FOLDED PHONON DISPERSION AND THE FIRST GAP OF A SUPERLATTICE

Model: an infinite strontium titanate/barium titanate superlattice, treated as lossless elastic continua with perfectly bonded interfaces. Longitudinal waves of angular frequency ω travel along x, normal to the layers.

Layer 1 (titanate with strontium): thickness 4 nm, assumed density ρ1 = 5000 kg/m³, assumed sound speed v1 = 8000 m/s.
Layer 2 (titanate with barium): thickness 3 nm, assumed density ρ2 = 6000 kg/m³, assumed sound speed v2 = 6000 m/s.

The period is d = d1 + d2, and q is the Bloch wavenumber. The phases a = ωd1/v1 and b = ωd2/v2 are equal here, since both transit times are τ = 0.500 ps. Relative gap width means full width divided by centre frequency.

WRONG ATTEMPT: the answer below is false

(W1) In each layer the displacement u obeys u″ = −(ω/v)²u.
(W2) At each interface, u and v²u′ are continuous.
(W3) Carrying u and v²u′ across one period gives
cos(qd) = cos a cos b − ½(v1/v2 + v2/v1) sin a sin b.
(W4) For a = b the first gap has relative width
(4/π) arcsin(|v1 − v2|/(v1 + v2)) = 18.3 %.

THE SYMPTOM

Keep both speeds, but change ρ2 to ρ1v1/v2 = 6670 kg/m³, so that ρ1v1 = ρ2v2. Predict: does a wave reflect at the interface?

A wave u ∝ exp(i(ωx/v − ωt)) carries the stress σ = ρv²u′ = iωρv u. With equal ρv, u and σ both continue across the interface without a reflected wave. Every frequency propagates, so there is no gap. Yet W4 contains no density and still predicts 18.3 %.

THE FAULTY LINE

It is W2. Force balance makes the stress ρv²u′ continuous, not v²u′. Which quantity should then replace v in W3?

THE MENDED DERIVATION

Define the acoustic impedance Z = ρv and s = σ/ω. Across a layer of phase φ, the wave equation gives

u → u cos φ + (s/Z) sin φ
s → −Z u sin φ + s cos φ

The matrix for one period has determinant 1, and its Bloch eigenvalues are exp(±iqd). Its trace is therefore 2 cos(qd):

cos(qd) = cos a cos b − ½(Z1/Z2 + Z2/Z1) sin a sin b

Replacing q by q + 2π/d changes nothing, so the branches fold into |q| ≤ π/d.

Now set a = b and r = |Z1 − Z2|/(Z1 + Z2). Predict where real q is lost first.

The relation becomes cos(qd) = 1 − 2 sin²a/(1 − r²). It falls below −1 when sin²a > 1 − r², that is, when |cos a| < r. The first such interval is

π/2 − arcsin r < a < π/2 + arcsin r

Its width is 2 arcsin r and its centre is π/2, so

relative gap width = (4/π) arcsin(|Z1 − Z2|/(Z1 + Z2))

THE SIZE OF THE ERROR

The gap is centred at 1/(4τ) = 500 GHz.

Wrong: 18.3 %, or 91.3 GHz.
Mended: 6.70 %, or 33.5 GHz.

The slip makes the model's gap too wide by a factor of 2.72. Last prediction: why too wide, not too narrow?

Because Z1/Z2 = (ρ1/ρ2)(v1/v2). In this model the faster layer is the less dense one, so the density ratio offsets part of the speed ratio.

The mended gap closes at ρ2 = 6670 kg/m³, where the impedances match, while the wrong one stays at 18.3 %. Plotted is the relative width of the first gap against ρ2, with ρ1 = 5000 kg/m³, both speeds and both thicknesses held fixed. The two curves cross at ρ2 = ρ1, where the impedance ratio is just the speed ratio.

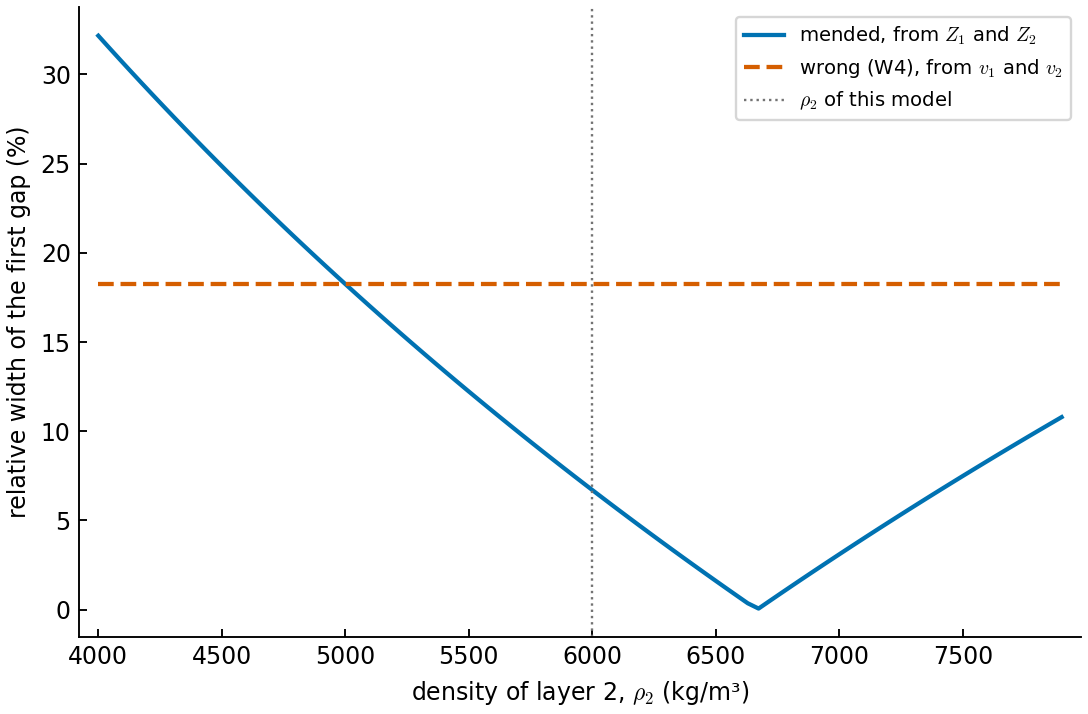

